# Length, velocity and acceleration relations, and overtone intensities of a silicon–hydrogen bond model

In the dipole approximation, and for a dipole linear in position, the strength of an absorption line depends on the matrix element of position between two levels. The same number can be obtained from momentum or from force. Weighted with the second or third power of the transition energy and summed over all final levels, the squared elements reduce to averages over the initial state alone. This tutorial derives these facts twice and applies them to the overtones of a hydrogen atom bonded to silicon.

## Conventions and result

A particle of mass $\mu$ moves in a real potential $V$ that depends on position alone:

$$H=\frac{p^2}{2\mu}+V,\qquad H|n\rangle=E_n|n\rangle .$$

The label $0$ denotes a chosen bound state with real, normalised wave function $\psi_0$. Further,

- $x_{n0}=\langle n|x|0\rangle$, and likewise for other operators;
- $\Delta_n=E_n-E_0$ and $\omega_{n0}=\Delta_n/\hbar$;
- $\langle A\rangle=\langle 0|A|0\rangle$, and a prime on $V$ or $\psi$ means $\partial/\partial x$;
- $\sum_n$ runs over all bound states and includes the integral over the continuum.

In three dimensions $x$ and $p$ in the matrix elements are Cartesian components along one axis, and $p^2$ in $H$ is the full squared momentum.

The matrix elements obey

$$p_{n0}=i\mu\,\omega_{n0}\,x_{n0},\qquad (V')_{n0}=\mu\,\omega_{n0}^2\,x_{n0}, \tag{1}$$

and the sums are

$$S_2=\sum_n\Delta_n^2|x_{n0}|^2=\frac{\hbar^2\langle p_x^2\rangle}{\mu^2},\qquad
S_3=\sum_n\Delta_n^3|x_{n0}|^2=\frac{\hbar^4\langle V''\rangle}{2\mu^2}. \tag{2}$$

For an electron in an s state around a fixed nucleus of charge $Ze$, with $\mu=m_e$,

$$S_3=\frac{\hbar^4e^2}{6\varepsilon_0m_e^2}\,Z|\psi_0(0)|^2. \tag{3}$$

## First derivation: commutators

**Step 1: matrix elements.** From $[x,p]=i\hbar$ follow

$$[x,H]=\frac{i\hbar}{\mu}p,\qquad [p,H]=-i\hbar V'.$$

Take the element $\langle n|\dots|0\rangle$ of each. On the left, $H$ acts on the eigenstates and leaves the factor $E_0-E_n=-\Delta_n$:

$$-\Delta_n x_{n0}=\frac{i\hbar}{\mu}p_{n0},\qquad -\Delta_n p_{n0}=-i\hbar (V')_{n0}.$$

The first equation gives $p_{n0}=i\mu\omega_{n0}x_{n0}$. The second gives $(V')_{n0}=-i\omega_{n0}p_{n0}=\mu\omega_{n0}^2x_{n0}$. This is (1).

**Step 2: second sum.** Squaring the velocity relation gives $\Delta_n^2|x_{n0}|^2=\hbar^2|p_{n0}|^2/\mu^2$. Completeness, $\sum_n|n\rangle\langle n|=1$, then yields

$$S_2=\frac{\hbar^2}{\mu^2}\sum_n\langle0|p|n\rangle\langle n|p|0\rangle=\frac{\hbar^2\langle p_x^2\rangle}{\mu^2}.$$

**Step 3: third sum.** One more factor $\Delta_n$ gives

$$S_3=\frac{\hbar^2}{\mu^2}\sum_n\Delta_n|p_{n0}|^2 .$$

Expand the double commutator:

$$[p,[H,p]]=2pHp-p^2H-Hp^2 .$$

Its average in state $0$ is $2\langle p(H-E_0)p\rangle=2\sum_n\Delta_n|p_{n0}|^2$. Evaluated directly, $[H,p]=i\hbar V'$ and $[p,V']=-i\hbar V''$, so the double commutator equals $\hbar^2V''$. Therefore $\sum_n\Delta_n|p_{n0}|^2=\tfrac12\hbar^2\langle V''\rangle$, which gives the third sum in (2).

**Step 4: Coulomb s state.** For $V=-Ze^2/(4\pi\varepsilon_0r)$, Poisson's equation reads

$$\nabla^2V=\frac{Ze^2}{\varepsilon_0}\,\delta(\mathbf r).$$

The density of an s state is spherical, so the three second derivatives have equal averages. Each is one third of the average of the Laplacian:

$$\left\langle\frac{\partial^2V}{\partial x^2}\right\rangle=\frac{Ze^2}{3\varepsilon_0}|\psi_0(0)|^2 .$$

Insertion into (2) gives (3).

## Second derivation: the wave equation and a displaced state

This route uses differential equations and the energy cost of shifting the wave function rigidly.

**Step 1: matrix elements.** Apply $H-E_0$ to the function $x\psi_0$. The terms in which $x$ is not differentiated vanish by the Schrödinger equation. The product rule leaves

$$(H-E_0)(x\psi_0)=-\frac{\hbar^2}{\mu}\psi_0'. \tag{4}$$

Next differentiate $(H-E_0)\psi_0=0$ with respect to $x$:

$$(H-E_0)\psi_0'=-V'\psi_0. \tag{5}$$

Multiply both equations by a real eigenfunction $\psi_n$ and integrate. Green's theorem moves $H$ onto $\psi_n$, where it becomes $E_n$. With $b_n=\int\psi_n\psi_0'$,

$$\Delta_nx_{n0}=-\frac{\hbar^2}{\mu}b_n,\qquad \Delta_nb_n=-(V')_{n0}. \tag{6}$$

Since $p_{n0}=-i\hbar b_n$, the first equation is the velocity relation. Eliminating $b_n$ gives $(V')_{n0}=\mu\Delta_n^2x_{n0}/\hbar^2$, the acceleration relation.

**Step 2: second sum.** The numbers $b_n$ are the expansion coefficients of $\psi_0'$ in the eigenfunctions. Parseval's theorem gives $\sum_nb_n^2=\int(\psi_0')^2=\langle p_x^2\rangle/\hbar^2$. By (6), $b_n^2=\mu^2\Delta_n^2x_{n0}^2/\hbar^4$. Hence $S_2=\hbar^2\langle p_x^2\rangle/\mu^2$.

**Step 3: third sum.** Shift the state by a small distance $s$ along $x$ and write

$$\phi_s=\psi_0+s\,\eta_s,\qquad \eta_s\to-\psi_0'\quad(s\to0).$$

Because $(H-E_0)\psi_0=0$, the energy cost is

$$E(s)-E_0=s^2\langle\eta_s|H-E_0|\eta_s\rangle= s^2\sum_n\Delta_nb_n^2+o(s^2)=\frac{s^2\mu^2}{\hbar^4}S_3+o(s^2). \tag{7}$$

The same cost follows from the density. A rigid shift leaves the kinetic energy unchanged, and the potential energy becomes

$$\langle V(x+s)\rangle=\langle V\rangle+s\langle V'\rangle+\tfrac12s^2\langle V''\rangle+o(s^2).$$

By (7) the linear term is zero. Equating the quadratic terms gives $S_3=\hbar^4\langle V''\rangle/(2\mu^2)$.

**Step 4: Coulomb s state.** The shift places the nucleus a distance $s$ from the centre of a spherical electron cloud. Near the centre the cloud has charge density $-e|\psi_0(0)|^2$. By Gauss's law, the restoring force on the nucleus at distance $r$ is $Ze^2|\psi_0(0)|^2r/(3\varepsilon_0)$ to leading order. The work done up to $r=s$ is

$$E(s)-E_0=\frac{Ze^2|\psi_0(0)|^2}{6\varepsilon_0}s^2+o(s^2).$$

Comparison with (7) gives (3). For the 1s state, $|\psi_0(0)|^2=Z^3/(\pi a_0^3)$, where $a_0$ is the Bohr radius. With $E_h=\hbar^2/(m_ea_0^2)$ this becomes $S_3=\tfrac23Z^4E_h^3a_0^2$.

## What each route assumes

| Premise | Commutators | Displaced state |
|---|---|---|
| Potential | depends on position alone | depends on position alone |
| Eigenstates | complete, continuum included | complete, continuum included |
| Moving $H$ between states | $H$ is symmetric on the functions used | boundary terms in Green's theorem vanish |
| Third sum | $\langle V''\rangle$ exists | $\eta_s$ converges to $-\psi_0'$ in norm and in energy |
| Coulomb case | $V''$ is a distribution; $\langle p(H-E_0)p\rangle$ is a quadratic form | $\lvert\psi_0\rvert^2$ is spherical and continuous at the nucleus |

The first premise matters in both routes. If the potential contained momentum, $[x,V]$ would add to $[x,H]$, and $-[x,V]\psi_0$ would be added on the right of (4).

## Application: overtones of a silicon–hydrogen bond model

Consider one hydrogen atom (1.008 amu) and one silicon atom (28.085 amu) that move along their common axis. Let $\mu$ be their reduced mass and $x$ the bond length minus its equilibrium value. The model potential is the Morse form on the whole line,

$$V(x)=D(1-u)^2,\qquad u=e^{-ax},$$

with assumed depth $D=$ 3.5 eV and assumed range parameter $a=$ 1.5 Å$^{-1}$. The numbers below belong to this model.

**Levels.** Define

$$\epsilon=\frac{\hbar^2a^2}{2\mu},\qquad \lambda=\frac{\sqrt{2\mu D}}{\hbar a},\qquad z=2\lambda u,\qquad s_n=\lambda-n-\tfrac12 .$$

Then $D=\epsilon\lambda^2$. The bound states have $s_n>0$, with

$$E_n=D-\epsilon s_n^2,\qquad \Delta_n=\epsilon\,n(2\lambda-1-n),$$

$$\psi_n=\sqrt a\,C_n\,z^{s_n}e^{-z/2}L_n^{(2s_n)}(z),\qquad C_n^2=\frac{2s_n\,n!}{\Gamma(2\lambda-n)},$$

where $L_n^{(\alpha)}$ is the associated Laguerre polynomial. Here state $0$ is the lowest level. The parameters give $\lambda=$ 26.9, and the highest bound level has $n=N=$ 26.

**Overtone elements from the force.** The force operator needs powers of $u$ alone, since $V'=2aD(u-u^2)$. Insert Rodrigues' formula for $L_n^{(2s_n)}$ and integrate by parts $n$ times:

$$\langle n|u|0\rangle=\frac{(-1)^nC_nC_0\Gamma(2\lambda-n)}{2\lambda},\qquad
\langle n|u^2|0\rangle=\frac{(n+1)(2\lambda-n)}{2\lambda}\langle n|u|0\rangle .$$

Their difference contains the factor

$$1-\frac{(n+1)(2\lambda-n)}{2\lambda}=-\frac{n(2\lambda-1-n)}{2\lambda}=-\frac{\Delta_n}{2\lambda\epsilon}.$$

The acceleration relation $x_{n0}=\hbar^2(V')_{n0}/(\mu\Delta_n^2)$ then gives, for $n\ge1$,

$$x_{n0}=\frac{(-1)^{n+1}}{a\,n(2\lambda-1-n)}\sqrt{\frac{n!\,(2\lambda-1)(2\lambda-1-2n)\,\Gamma(2\lambda-n)}{\Gamma(2\lambda)}} . \tag{8}$$

**Intensities.** Assume that the bond dipole is linear in $x$, that the light is weak and that every bond starts in the lowest level. By Fermi's golden rule in the dipole approximation, the integrated absorption of a line is proportional to $\omega_{n0}|x_{n0}|^2$, hence to the oscillator strength $f_n=2\mu\Delta_n|x_{n0}|^2/\hbar^2$. From (8), the first overtone relative to the fundamental is

$$\frac{f_2}{f_1}=\frac{2\lambda-5}{(2\lambda-3)^2}, \tag{9}$$

which is 0.0189 here. The slope of the dipole cancels from this ratio.

**The two sums.** The averages of $u$ and $u^2$ in the lowest state are both $(2\lambda-1)/(2\lambda)$. Hence

$$\langle V''\rangle=2a^2D\left(1-\frac1{2\lambda}\right),\qquad
\langle p^2\rangle=2\mu(E_0-\langle V\rangle)=\frac{\hbar^2a^2(2\lambda-1)}{4}.$$

Equation (2) gives

$$S_2=\frac{\epsilon^2(2\lambda-1)}{a^2},\qquad \frac{S_3}{S_2}=2\epsilon\lambda=\hbar a\sqrt{\frac{2D}{\mu}} .$$

The ratio is the harmonic quantum $\hbar\omega_e$ defined by the curvature at the minimum, $V''(0)=\mu\omega_e^2$. In wavenumbers it is 2098 cm$^{-1}$. The fundamental is lower by the factor $1-1/\lambda$.

Level $n$ contributes these fractions to $S_2$ and $S_3$:

$$\sigma_n=\frac{n!\,(2\lambda-1-2n)\,\Gamma(2\lambda-n)}{\Gamma(2\lambda)},\qquad \tau_n=\frac{\Delta_n}{\hbar\omega_e}\,\sigma_n .$$

| $n$ | Wavenumber (cm$^{-1}$) | $\lvert x_{n0}\rvert$ (Å) | $f_n/f_1$ | $\sigma_n$ | $\tau_n$ |
|---|---|---|---|---|---|
| 1 | 2020 | 0.0917 | 1 | 0.962 | 0.926 |
| 2 | 3962 | 0.00900 | 0.0189 | 0.0357 | 0.0674 |
| 3 | 5826 | 0.00146 | 7.28 × 10⁻⁴ | 0.00202 | 0.00561 |

Each extra power of energy multiplies the ratio of first overtone to fundamental by $\Delta_2/\Delta_1=2-1/(\lambda-1)$. The overtone therefore has more relative weight in $S_3$ than in $S_2$, and more in $S_2$ than in the absorption strengths.

The range parameter $a$ is varied in the figure, which shows the ratio of first overtone to fundamental in the absorption strengths, in $S_2$ and in $S_3$, with the depth fixed at $D=$ 3.5 eV and the atomic masses at 1.008 and 28.085 amu. All three ratios rise with $a$, and their order stays the same over the whole range.

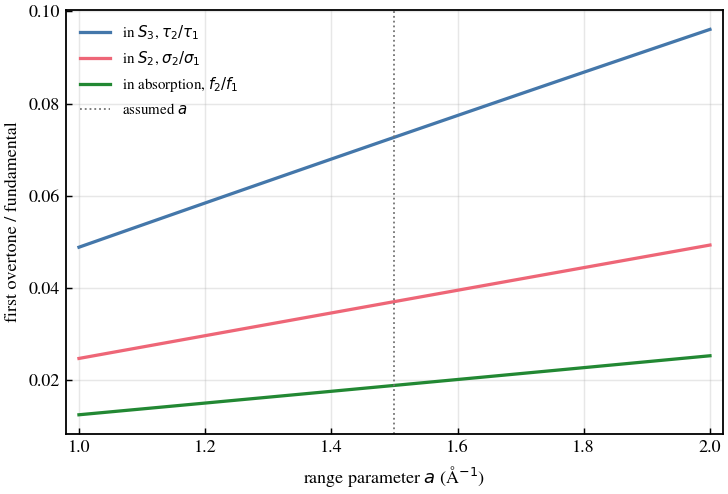

**Weight of the continuum.** Put $A_n=n!\,\Gamma(2\lambda+1-n)$. Then

$$A_n-A_{n+1}=n!\,\Gamma(2\lambda-n)(2\lambda-1-2n),$$

so the fractions $\sigma_n$ telescope:

$$\sum_{n=1}^{N}\sigma_n=1-\frac{(N+1)!\,\Gamma(2\lambda-N)}{\Gamma(2\lambda)} .$$

The full sum over bound and continuum states is 1 by (2). The subtracted term is thus the share of $S_2$ carried by transitions that break the bond. For the assumed parameters it is 3.1 × 10⁻¹⁴.